# An electron mass from undressed bands

In k·p theory, the inverse electron mass at Γ is a direct term plus a second-order sum over the other bands. In the continuum theory the direct term is the free electron's 1. In a tight-binding model, hopping between atoms takes its place, and both parts of the mass can be drawn as curves.

The figure shows a nearest-neighbour sp³s\* model of a germanium-like crystal, without spin-orbit coupling, for $k$ along [100]. S+ is the antibonding s combination at Γ, and P− is the p combination at the valence band top. The dashed and dash-dotted curves are their energies with s–p coupling removed. The blue curves are the conduction band and the light valence band of the full matrix.

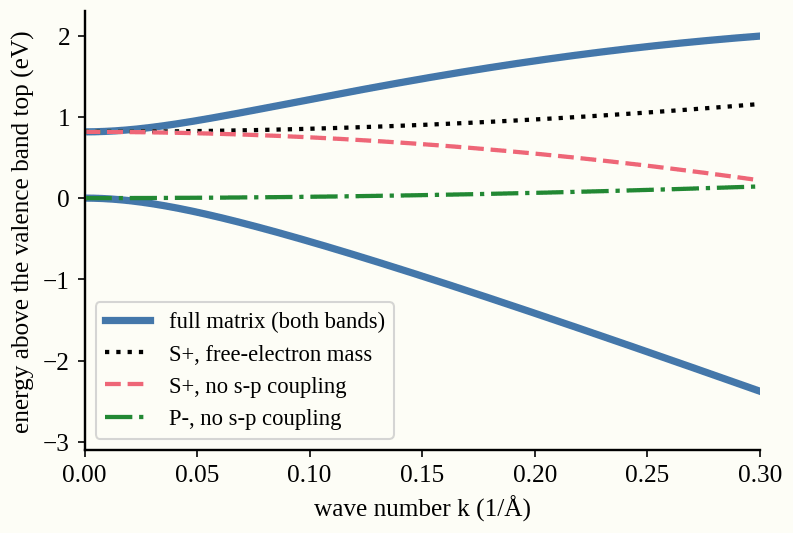

## Exercise

Use $c=\hbar^2/2m_0=3.81$ eV Å$^2$. Near Γ, the coupling between S+ and P− has magnitude $V=Pk$. By symmetry, these two states share their block of the Hamiltonian with just one other state, an s\* combination. Its diagonal energy is 6.44 eV above the valence band top at every $k$, and it couples to P− but not to S+.

1. Express the curvature of the undressed S+ band as a contribution $A$ to $m_0/m$. What replaces the free electron's 1?
2. Treat S+ and P− as a closed pair at $k=0.10$ Å$^{-1}$. Find $V$, then $P$ and the electron mass $m$ at Γ.
3. Use the curves at $k=0.30$ Å$^{-1}$ to test whether the pair is closed. Where is the s\* level, which lies outside the frame? Does it change the electron mass at Γ?

## Solution

**1. The direct term.** Follow the dashed curve from Γ to $k=0.20$ Å$^{-1}$. It falls from about 0.82 to 0.55 eV, so

$$A\approx\frac{0.55-0.82}{3.81\times0.20^2}\approx-1.8 .$$

The dotted curve, which has $A=1$, bends the other way. The sign follows from the hopping: S+ is antibonding, and its hopping energy is greatest at Γ. Away from Γ the Bloch phases weaken that contribution and the level sinks. Left uncoupled, this band would have a negative mass at Γ. The upward curvature of the conduction band must therefore come from the coupling, which also has to make up for the direct term.

**2. The coupling.** For two states with diagonal energies $\varepsilon_s$ and $\varepsilon_p$, the eigenvalues are separated by

$$\Delta=\sqrt{(\varepsilon_s-\varepsilon_p)^2+4V^2}.$$

At $k=0.10$ Å$^{-1}$ the blue curves lie near 1.21 and −0.53 eV, a separation of 1.74 eV. The undressed levels lie near 0.75 and 0.02 eV, a separation of 0.73 eV. Hence

$$V\approx\tfrac12\sqrt{1.74^2-0.73^2}\approx0.79\ \text{eV},\qquad P\approx7.9\ \text{eV Å}.$$

Expanding the upper eigenvalue about Γ, where the gap is $E_G\approx0.82$ eV, gives

$$\frac{m_0}{m}=A+\frac{P^2}{cE_G}\approx-1.8+\frac{7.9^2}{3.81\times0.82}\approx18 .$$

The mass is about $0.055\,m_0$. It belongs to the Γ valley, which is not the lowest conduction valley of germanium.

The abstract second-order sum now has a visible counterpart: the growing distance between the dashed curve and the upper blue one. Close to Γ, that distance is $P^2k^2/E_G$.

**3. The missing level.** Coupling within a closed pair can push its levels apart, but it can't change their sum, because the trace is fixed. At the right edge of the figure:

- full bands: $1.99-2.38=-0.39$ eV
- undressed levels: $0.22+0.14=0.36$ eV

The sum has dropped by about 0.75 eV, so the pair isn't closed. The trace of the three-state block is still conserved, which means that the s\* level must have risen by the same 0.75 eV. It lies near $6.44+0.75\approx7.2$ eV. Two visible curves have located a third that is far above the frame.

This level doesn't change the electron mass at Γ. S+ can reach s\* only by way of P−, and the return trip uses four couplings, each proportional to $k$. The effect on the conduction band therefore starts at $k^4$. P− couples to s\* directly, so the valence band is already pushed down at order $k^2$.

That push does slightly affect the value of $P$ extracted in part 2. At $k=0.10$ Å$^{-1}$ the same trace test gives

$$(1.21-0.53)-(0.75+0.02)=-0.09\ \text{eV}.$$

Assign this shift to P−, the state that s\* repels directly. The separation before S+ and P− are coupled becomes $0.73+0.09=0.82$ eV, and

$$V\approx\tfrac12\sqrt{1.74^2-0.82^2}\approx0.77\ \text{eV}.$$

Now $P\approx7.7$ eV Å and $m\approx0.058\,m_0$. The model's exact expansion at Γ gives $0.056\,m_0$, between the two estimates. With curves read to about 0.01–0.02 eV, the remaining difference is within the reading error.

Run time: a run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
